\section*{Carrier lifetime limited by metal-decorated precipitates}

A precipitate whose surface recombines electrons and holes removes a minority carrier in two steps: the carrier diffuses to the surface, and it recombines there. We derive the lifetime that these two steps set in p-type silicon containing a dilute population of such precipitates. At each prompt marked \textbf{Predict}, write down your answer before reading on.

\subsection*{Premises and conventions}

The symbol $n$ is the number density of precipitates. The electron and hole densities are $n_e$ and $p$, and $u$ is the excess of $n_e$ over its uniform equilibrium value.

\begin{itemize}
\item[P1.] The silicon is uniformly doped p-type and quasi-neutral, so the excess hole density is also $u$. Injection is low, which we treat as the limit $n_e/p\to0$. No net electric current flows. The electron diffusivity $D$ is constant.
\item[P2.] Electron--hole pairs are generated in the silicon at a uniform rate $G$ per unit volume, and the state is steady. Recombination takes place at the precipitates and nowhere else.
\item[P3.] The precipitates are identical spheres of radius $r$ with no surrounding space-charge region. Their metal decoration is described by a constant surface recombination velocity $s$: the number of pairs recombining per unit area and time is $s$ times the value of $u$ at the surface.
\item[P4.] Each precipitate sits at the centre of its own spherical cell of volume $1/n$ and radius $R$. The cells are equivalent, so no net flux passes through a cell boundary.
\item[P5.] The precipitates are dilute: $x=r/R\ll1$.
\end{itemize}

By P4 the cell radius and the volume fraction $\phi$ of the precipitates are given by
\begin{equation}\label{eq:cell}
\frac{4\pi}{3}R^3=\frac1n,\qquad \phi=\frac{4\pi}{3}nr^3=x^3 .
\end{equation}
We define the lifetime as the number of excess electrons divided by the number recombining per unit time. In the steady state recombination balances generation, so the lifetime is $\bar u/G$, where $\bar u$ is the average of $u$ over the silicon in a cell.

\subsection*{Step 1. The transport equation}

\textbf{Predict.} Each recombination event needs an electron and a hole. Whose diffusivity controls the supply?

Let $\mu_e$ and $\mu_h$ be the mobilities, $D_h$ the hole diffusivity and $\mathbf E$ the electric field. By P1 both carrier densities have the gradient $\nabla u$, so the drift--diffusion particle fluxes are
\begin{equation}
\mathbf j_e=-D\nabla u-\mu_e n_e\mathbf E,\qquad
\mathbf j_h=-D_h\nabla u+\mu_h p\,\mathbf E .
\end{equation}
Zero electric current means $\mathbf j_e=\mathbf j_h$, which fixes $\mathbf E=(D_h-D)\nabla u/(\mu_e n_e+\mu_h p)$. Substituting this field gives
\begin{equation}
\mathbf j_e=-\left[D+(D_h-D)\frac{\mu_e n_e}{\mu_e n_e+\mu_h p}\right]\nabla u .
\end{equation}
The second term in the bracket vanishes as $n_e/p\to0$. Hence $\mathbf j_e=-D\nabla u$: the minority carrier controls the supply.

Conservation of electrons in the steady state requires $\nabla\cdot\mathbf j_e=G$. With $\rho$ the distance from the centre of the precipitate, spherical symmetry turns this into
\begin{equation}\label{eq:diff}
\frac{D}{\rho^2}\frac{d}{d\rho}\left(\rho^2\frac{du}{d\rho}\right)=-G,\qquad r<\rho<R .
\end{equation}

\textbf{Predict.} Is $du/d\rho$ positive or negative at the surface of the precipitate?

The outward flux is $-D\,du/d\rho$, so the flux into the precipitate is $+D\,du/d\rho$. By P3 it equals $su$, and the slope is positive. Together with P4, the boundary conditions are
\begin{equation}\label{eq:bc}
D\left.\frac{du}{d\rho}\right|_{r}=s\,u(r),\qquad
\left.\frac{du}{d\rho}\right|_{R}=0 .
\end{equation}

\subsection*{Step 2. The flow towards one precipitate}

Define $I(\rho)=4\pi\rho^2D\,du/d\rho$, the number of electrons crossing the sphere of radius $\rho$ inwards per unit time.

\textbf{Predict.} How does $I$ vary with $\rho$ close to the precipitate?

Equation~\eqref{eq:diff} reads $dI/d\rho=-4\pi\rho^2G$, and the second condition in \eqref{eq:bc} gives $I(R)=0$. Integrating from $\rho$ to $R$ and using \eqref{eq:cell},
\begin{equation}\label{eq:flow}
I(\rho)=\frac{4\pi}{3}G\,(R^3-\rho^3)=\frac Gn\left(1-\frac{\rho^3}{R^3}\right).
\end{equation}
Everything generated outside a sphere must flow in through it. For $\rho\ll R$ the flow therefore approaches the constant $I_0=G/n$. We first find the profile for this constant flow; Step 4 restores the full expression.

With $du/d\rho=I_0/(4\pi D\rho^2)$, integration gives
\begin{equation}\label{eq:profile}
u(\rho)=u_\infty-\frac{I_0}{4\pi D\rho},
\end{equation}
where the integration constant $u_\infty$ is the level approached far from the precipitate.

\textbf{Predict.} Diffusion and surface recombination carry the same flow, one after the other. Will their rates add, or their times?

Evaluate \eqref{eq:profile} at $\rho=r$, and multiply the first condition in \eqref{eq:bc} by the area $4\pi r^2$. The two results are
\begin{equation}\label{eq:drops}
u_\infty-u(r)=\frac{I_0}{4\pi rD},\qquad
u(r)=\frac{I_0}{4\pi r^2s}.
\end{equation}
The first is the density difference needed to bring the flow to the surface. The second is the surface density needed to recombine it. Adding them eliminates $u(r)$:
\begin{equation}\label{eq:sum}
u_\infty=I_0\left(\frac{1}{4\pi rD}+\frac{1}{4\pi r^2s}\right).
\end{equation}
At a given flow the densities add. A lifetime is a density divided by $G$, so the times add.

\subsection*{Step 3. The lifetime}

By \eqref{eq:profile} the deficit $u_\infty-u$ falls as $1/\rho$. At distances comparable with $R$, which make up most of the cell volume, it is of order $x$ times its surface value. We therefore put $\bar u=u_\infty$ in the dilute limit, a replacement that Step 4 justifies. Inserting $I_0=G/n$ in \eqref{eq:sum} and dividing by $G$ gives the result:
\begin{equation}\label{eq:tau}
\boxed{\;\tau=\tau_D+\tau_s,\qquad
\tau_D=\frac{1}{4\pi nrD},\qquad
\tau_s=\frac{1}{4\pi nr^2s}\;}
\end{equation}
Here $\tau_D$ is the diffusion time and $\tau_s$ the surface recombination time. The generation rate has cancelled, so under P1--P5 the lifetime is independent of the excitation level.

\subsection*{Step 4. How dilute is dilute?}

\textbf{Predict.} Is the leading relative correction to $\tau_D$ of the order of the volume fraction $\phi$, or of its cube root $x$?

Keep the full flow \eqref{eq:flow}. The surface condition becomes
\begin{equation}
u(r)=\frac{I(r)}{4\pi r^2s}=G\,\tau_s\,(1-x^3).
\end{equation}
The gradient is $du/d\rho=G(R^3/\rho^2-\rho)/(3D)$, and its integral from $r$ to $\rho$ is
\begin{equation}
u(\rho)-u(r)=\frac{G}{3D}\left[R^3\left(\frac1r-\frac1\rho\right)-\frac{\rho^2-r^2}{2}\right].
\end{equation}
Put $y=\rho/R$ and note from \eqref{eq:cell} that $R^3/(3Dr)=\tau_D$. Then
\begin{equation}\label{eq:full}
\frac{u}{G}=\tau_s(1-x^3)+\tau_D\left[1-\frac xy-\frac x2\,(y^2-x^2)\right].
\end{equation}
The average over the silicon is the integral over $x<y<1$ with the weight $3y^2/(1-x^3)$. Integrating the bracket term by term,
\begin{equation}
\begin{split}
&3\int_x^1\left[1-\frac xy-\frac x2\,(y^2-x^2)\right]y^2\,dy\\
&\quad=(1-x^3)-\frac{3x}{2}(1-x^2)-\frac{3x}{10}(1-x^5)+\frac{x^3}{2}(1-x^3)\\
&\quad=1-\frac95x+x^3-\frac15x^6 .
\end{split}
\end{equation}
The lifetime $\bar u/G$ of the cell, for any $0<x<1$, is therefore
\begin{equation}\label{eq:taucell}
\tau_{\mathrm{cell}}=\tau_D\,f(x)+\tau_s\,(1-x^3),\qquad
f(x)=\frac{1-\frac95x+x^3-\frac15x^6}{1-x^3}.
\end{equation}
Since $f(x)=1-\frac95x+O(x^3)$, the leading correction to $\tau_D$ goes as the cube root of the volume fraction.

We can also bound the error. The bracket in \eqref{eq:full} is less than 1 throughout the cell, so its average $f$ is less than 1. On the other side,
\begin{equation}
f(x)-\left(1-\frac95x\right)=\frac{x^3\left(2-\frac95x-\frac15x^3\right)}{1-x^3}>0
\end{equation}
for $0<x<1$, because $\frac95x+\frac15x^3<2$ there. The factor $1-x^3$ likewise lies between $1-\frac95x$ and 1. Both terms of \eqref{eq:taucell} thus obey the same bounds, and
\begin{equation}\label{eq:bound}
0<\frac{\tau-\tau_{\mathrm{cell}}}{\tau}<\frac95\,x .
\end{equation}
This proves that \eqref{eq:tau} is the limit of the cell lifetime as $x\to0$, whatever the values of $s$ and $D$.

\subsection*{Step 5. Which term dominates?}

\textbf{Predict.} If heavier decoration raises $s$ without limit at fixed $n$ and $r$, does the lifetime fall to zero?

From \eqref{eq:drops} and \eqref{eq:tau},
\begin{equation}\label{eq:ratio}
\frac{\tau_D}{\tau_s}=\frac{sr}{D},\qquad
\frac{u(r)}{u_\infty}=\frac{\tau_s}{\tau}=\frac{1}{1+sr/D}.
\end{equation}
For $sr/D\ll1$ the density is nearly uniform and $\tau\approx\tau_s$. The recombination rate $1/\tau$ is then $s$ times the precipitate area per unit volume, $4\pi nr^2$. For $sr/D\gg1$ the surface density tends to zero and $\tau\approx\tau_D$, so the rate grows with the radius instead of the area. The lifetime does not fall to zero: it approaches the floor $\tau_D$. The two times are equal at the radius $r_c=D/s$.

\textbf{Predict.} Divide the same total precipitate volume among eight times as many spheres. What happens to each time?

Eliminating $n$ from \eqref{eq:tau} with \eqref{eq:cell} gives
\begin{equation}
\tau=\frac{r^2}{3\phi D}+\frac{r}{3\phi s}.
\end{equation}
The division halves $r$ at fixed $\phi$. With $s$ unchanged, $\tau_D$ falls to a quarter and $\tau_s$ to a half, so the finer dispersion gives the shorter lifetime.

\subsection*{Numerical illustration: copper silicide colonies}

Represent each copper silicide colony in p-type silicon by one sphere of radius $r=1\,\mu\mathrm{m}$ that obeys P1--P5, with $s$ the effective recombination velocity of its envelope. For this model we assume a colony density $n=10^{6}\,\mathrm{cm^{-3}}$, an electron diffusivity $D=30\,\mathrm{cm^2/s}$ and a velocity $s=10^{6}\,\mathrm{cm/s}$. The results below belong to the model with these assumed parameters.

\textbf{Predict.} Form $sr/D$. Which time is the longer, and would a tenfold increase of $s$ shorten the lifetime by as much as half?

The ratio is $sr/D=3.33$, so the colony radius exceeds $r_c=0.30\,\mu\mathrm{m}$ and the diffusion time is the longer. Equation~\eqref{eq:tau} gives
\begin{equation}
\tau_D=26.5\,\mu\mathrm{s},\qquad
\tau_s=8.0\,\mu\mathrm{s},\qquad
\tau=34.5\,\mu\mathrm{s}.
\end{equation}
To check diluteness, \eqref{eq:cell} gives $R=62.0\,\mu\mathrm{m}$ and $x=0.0161$. The cell lifetime \eqref{eq:taucell} is $33.7\,\mu\mathrm{s}$, which lies $2.2\,\%$ below $\tau$, within the bound of $2.9\,\%$ set by \eqref{eq:bound}.

By \eqref{eq:ratio} the excess density at the surface of a colony is $23\,\%$ of its distant value, and the same fraction of the lifetime is due to $\tau_s$. A tenfold increase of $s$ therefore shortens $\tau$ by less than a quarter, to $27.3\,\mu\mathrm{s}$, and no increase of $s$ takes it below the diffusion floor $\tau_D=26.5\,\mu\mathrm{s}$.

Step 5 asked which term dominates, and the plot answers by showing $\tau$ and its two terms against $s$ at fixed $r=1\,\mu\mathrm{m}$, $n=10^{6}\,\mathrm{cm^{-3}}$ and $D=30\,\mathrm{cm^2/s}$. For small $s$ the lifetime follows $\tau_s$ and falls as $1/s$; beyond $s=D/r=3.0 \times 10^{5}\,\mathrm{cm/s}$, where the two times are equal, it levels off towards the floor $\tau_D$. The assumed velocity already lies past this crossover, so heavier decoration shortens the lifetime only a little.

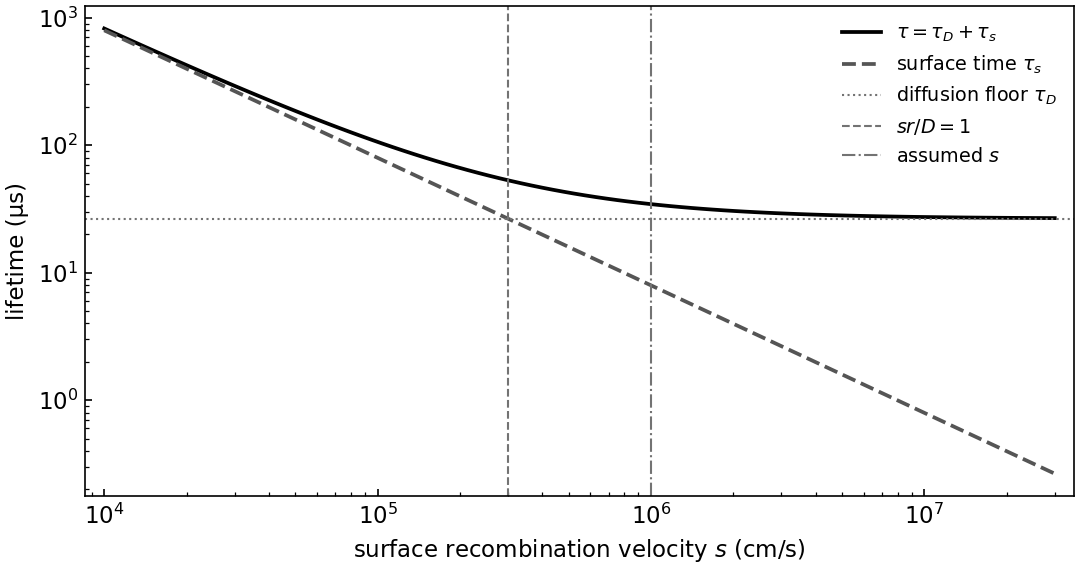

